# First current peak of ions drifting from an electrode into an interlayer dielectric

## Statement

**Conventions.** A planar film fills $0<x<L$. The ion source is at $x=0$, the counter electrode at $x=L$, and a constant voltage $V$ applied from $t=0$ drives positive ions towards $+x$. The film has permittivity $\varepsilon$. The ions carry the elementary charge $q$ and have density $n(x,t)$ and constant mobility $\mu$. The symbol $\mathrm e$ is the base of natural logarithms. The current density $j(t)$ includes displacement current but not the charging impulse at $t=0$.

**Premises.** The film holds no ions at first. There is no diffusion, no trapping and no other mobile charge. The counter electrode discharges every ion that reaches it.

The scales of time and current density are

$$\tau=\frac{L^2}{\mu V},\qquad j_*=\frac{\varepsilon\mu V^2}{L^3}.$$

**Unlimited source.** If the source supplies enough ions to hold $E(0,t)=0$ for all $t>0$, the current has its first maximum, a cusp, at

$$t_p=2\left(1-\mathrm e^{-1/2}\right)\tau,\qquad j_p=\frac{\mathrm e}{2}\,j_* .$$

The two prefactors are 0.787 and 1.36.

**Source limited by solubility.** If the ion density at the source is instead fixed at the solubility $n_s$, the result depends on

$$G=\frac{q n_s L^2}{\varepsilon V}.$$

With $s=t/\tau$, let $u(s)$ solve

$$u''+\tfrac{G}{2}\mathrm e^{-Gs}u=0,\qquad u(0)=1,\quad u'(0)=0,$$

and put $d=-2u'/u$. The ion front reaches the counter electrode at $t_a=s_a\tau$, where $s_a$ is the first root of

$$\frac{d}{G}-2\ln u=1,$$

and the current density at that moment is

$$j_a=j_*\left[b\,d+\tfrac12 d^2\right]_{s=s_a},\qquad b=\mathrm e^{-Gs}+\frac{d^2}{2G}.$$

Here $b$ is the source field in units of $V/L$. It is positive, so the formulas for the unlimited source do not apply at finite $n_s$.

## Relations shared by both sources

Gauss's law and the total current give

$$\varepsilon\frac{\partial E}{\partial x}=qn,\qquad j=\varepsilon\frac{\partial E}{\partial t}+qn\mu E .$$

Together they read

$$\frac{\partial E}{\partial t}+\mu E\frac{\partial E}{\partial x}=\frac{j}{\varepsilon}. \tag{1}$$

Write $E_0=E(0,t)$ and $E_L=E(L,t)$. Integrating (1) over the film, with $\int_0^L E\,dx=V$ constant, gives

$$j=\frac{\varepsilon\mu}{2L}\left(E_L^2-E_0^2\right). \tag{2}$$

Ahead of the leading ions $n=0$, so the field there is uniform and equal to $E_L$. Until the front arrives,

$$\frac{dE_L}{dt}=\frac{j}{\varepsilon},\qquad \frac{dx_f}{dt}=\mu E_L, \tag{3}$$

where $x_f$ is the position of the front.

Let $p=\partial E/\partial x=qn/\varepsilon$. Differentiating (1) with respect to $x$ shows that $dp/dt=-\mu p^2$ along the path of an ion. An ion that enters at $t=0$ with gradient $p_0$ therefore has

$$\frac1p=\frac1{p_0}+\mu t. \tag{4}$$

## Proof for the unlimited source

With $E_0=0$, equations (2) and (3) give $dE_L/dt=\mu E_L^2/(2L)$. The starting value is $E_L=V/L$, so

$$E_L=\frac{V/L}{1-t/(2\tau)},\qquad x_f=-2L\ln\left(1-\frac{t}{2\tau}\right),\qquad j=\frac{j_*}{2\left[1-t/(2\tau)\right]^2}.$$

The front arrives when $x_f=L$, that is, when $1-t/(2\tau)=\mathrm e^{-1/2}$. This gives the stated $t_p$ and $j_p$. The current rises throughout $0<t<t_p$.

It remains to show that the current falls directly afterwards. At $t=0^+$ the field steps from zero to $V/L$ at the source, so $1/p_0=0$, and (4) gives $p=1/(\mu t_p)$ at the arriving front. Equation (1) at $x=L$ then becomes

$$\frac{dE_L}{dt}=E_L\left(\frac{\mu E_L}{2L}-\frac1{t_p}\right).$$

In units of $1/\tau$ the terms in the bracket are $\mathrm e^{1/2}/2=$ 0.824 and 1.27. The slope is negative, and the maximum is a cusp.

## Wrong attempt: a film with low ion solubility

**This attempt is wrong.** It concerns a model polymer film of thickness 1000 nm that receives Cu$^+$ at 10 V. The assumed relative permittivity is 2.7, the assumed mobility is 10⁻¹¹ cm²/(V s), and the assumed solubility of Cu$^+$ is 10¹⁵ cm$^{-3}$.

1. The copper electrode holds far more copper than the film can take up, so it is treated as an unlimited source.
2. Hence $E(0,t)=0$, and (2) becomes $j=\varepsilon\mu E_L^2/(2L)$.
3. The scales are $\tau=$ 100 s and $j_*=$ 2.39 × 10⁻¹⁰ A/cm².
4. The peak is placed at $t_p=$ 78.7 s with a height of $j_p=$ 3.25 × 10⁻¹⁰ A/cm².

**Wrong answer:** 78.7 s and 3.25 × 10⁻¹⁰ A/cm².

## Symptom

Count the ions that this answer puts into the film. At the claimed peak $E_L=\mathrm e^{1/2}V/L$ and $E_0=0$, so Gauss's law gives the mean density

$$\bar n=\frac{\varepsilon(E_L-E_0)}{qL}=\frac{\mathrm e^{1/2}\varepsilon V}{qL^2}.$$

Its value is 2.46 × 10¹⁵ cm$^{-3}$, which is 2.46 times the solubility. A mean density above the greatest permitted density is impossible.

## Faulty line

The fault is in step 2, $E(0,t)=0$. The amount of copper in the electrode does not set this condition; the density of ions just inside the film does. With $n(0,t)=n_s$ finite, a source field that stays at zero gives

$$j=\varepsilon\frac{dE_0}{dt}+qn_s\mu E_0=0,$$

whereas step 2 itself requires $j=\varepsilon\mu E_L^2/(2L)>0$. The two statements contradict each other.

## Mended derivation

Replace the faulty line by $n(0,t)=n_s$. Define the scaled fields $a=E_LL/V$ and $b=E_0L/V$, both equal to 1 at $s=0$. Until arrival, (1) at the source together with (2) and (3) gives

$$\frac{da}{ds}=\frac{a^2-b^2}{2},\qquad \frac{db}{ds}=\frac{a^2-b^2}{2}-Gb .$$

**Reduction to one equation.** Let $d=a-b$, the scaled charge in the film. Subtraction gives $d'=Gb$. Since $(a^2-b^2)/2=bd+d^2/2$, the equation for $b$ becomes

$$d''+Gd'=dd'+\tfrac G2d^2 .$$

With $y=d'-d^2/2$ this is $y'+Gy=0$. At the start $d=0$ and $d'=G$, so $y=G\mathrm e^{-Gs}$ and

$$d'=\tfrac12d^2+G\mathrm e^{-Gs}. \tag{5}$$

Dividing by $G$ gives $b=\mathrm e^{-Gs}+d^2/(2G)>0$. The source field stays above zero up to arrival.

**Solution.** The substitution $d=-2u'/u$ turns (5) into the linear equation for $u$ in the statement. With $\kappa=\sqrt{2/G}$ and $z=\kappa\,\mathrm e^{-Gs/2}$ it is Bessel's equation of order zero, and the starting values select

$$u=\frac{\pi\kappa}{2}\left[J_1(\kappa)Y_0(z)-Y_1(\kappa)J_0(z)\right].$$

**Arrival.** From (3), $x_f/L=\int_0^s a\,ds'$. Because $a=d'/G+d$ and $d=-2(\ln u)'$,

$$\frac{x_f}{L}=\frac dG-2\ln u .$$

Setting this equal to 1 gives $s_a$. Equation (2) gives $j/j_*=(a^2-b^2)/2=bd+d^2/2$, which completes the proof of the arrival formulas.

**Two limits.** For $G\to\infty$ the term $G\mathrm e^{-Gs}$ in (5) has unit area concentrated at $s=0$. Then $d$ steps to 1 and afterwards obeys $d'=d^2/2$, which is the unlimited source. For $G\to0$, (5) gives $d/G\to s$, so $a$ and $b$ tend to 1, $t_a\to\tau$ and $j_a/(Gj_*)\to1$. Since $Gj_*=qn_s\mu V/L$, the current at arrival approaches the drift current of a uniform density $n_s$.

**Values for the model film.** Here $G=$ 0.670, and the root is $s_a=$ 0.926. At arrival the scaled source field is $b=$ 0.728, and $j_a/j_*=$ 0.495. Hence

$$t_a=s_a\tau,\qquad j_a=(j_a/j_*)\,j_*$$

are 92.6 s and 1.18 × 10⁻¹⁰ A/cm².

**Is this a peak?** Before arrival the slope of $j/j_*$ with respect to $s$ is $(j/j_*)d+Gb^2$, which is positive for $s>0$. The leading ions entered with $p_0=qn_s/\varepsilon$, so by (4) their scaled gradient at arrival is $G/(1+Gs_a)$. Directly after arrival the slope is therefore

$$\frac{j_a}{j_*}\,d-G\left[\frac{a^2}{1+Gs_a}-b^2\right].$$

For the model film the slope changes from 0.605 to −0.0235. The current turns from rising to falling, so its first maximum is again a cusp at arrival.

## Size of the error

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Peak time (s) | 78.7 | 92.6 |
| Peak current density (A/cm²) | 3.25 × 10⁻¹⁰ | 1.18 × 10⁻¹⁰ |
| Scaled source field at the peak | 0 | 0.728 |

The wrong attempt overstates the peak height by a factor of 2.75 and places the peak 15.0 % too early.

How does the current density climb to its peak under each source condition? The plot shows $j/j_*$ up to the arrival of the front for the unlimited source and for the model film with $G=$ 0.670, with time divided by $t_p$ and $t_a$ respectively. The unlimited source starts at 1/2 and reaches 1.36, whereas the current limited by solubility starts from zero and reaches only 0.495, less than the other curve's starting value.

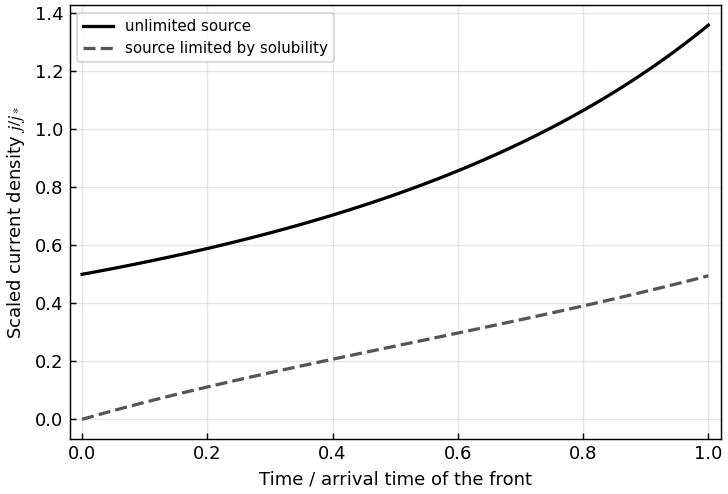

The error also passes into a mobility derived from the peak time. If the mended time $t_a$ is inserted into the formula for the unlimited source, the inferred mobility is

$$\mu_{\text{inferred}}=\frac{2(1-\mathrm e^{-1/2})L^2}{Vt_a}=\frac{t_p}{t_a}\,\mu ,$$

which is 0.850 times the mobility assumed in the model. These figures belong to the model film with its assumed permittivity, mobility and solubility. The ratios $j_p/j_a$ and $t_p/t_a$ depend on $G$ alone, so the mobility cancels from both.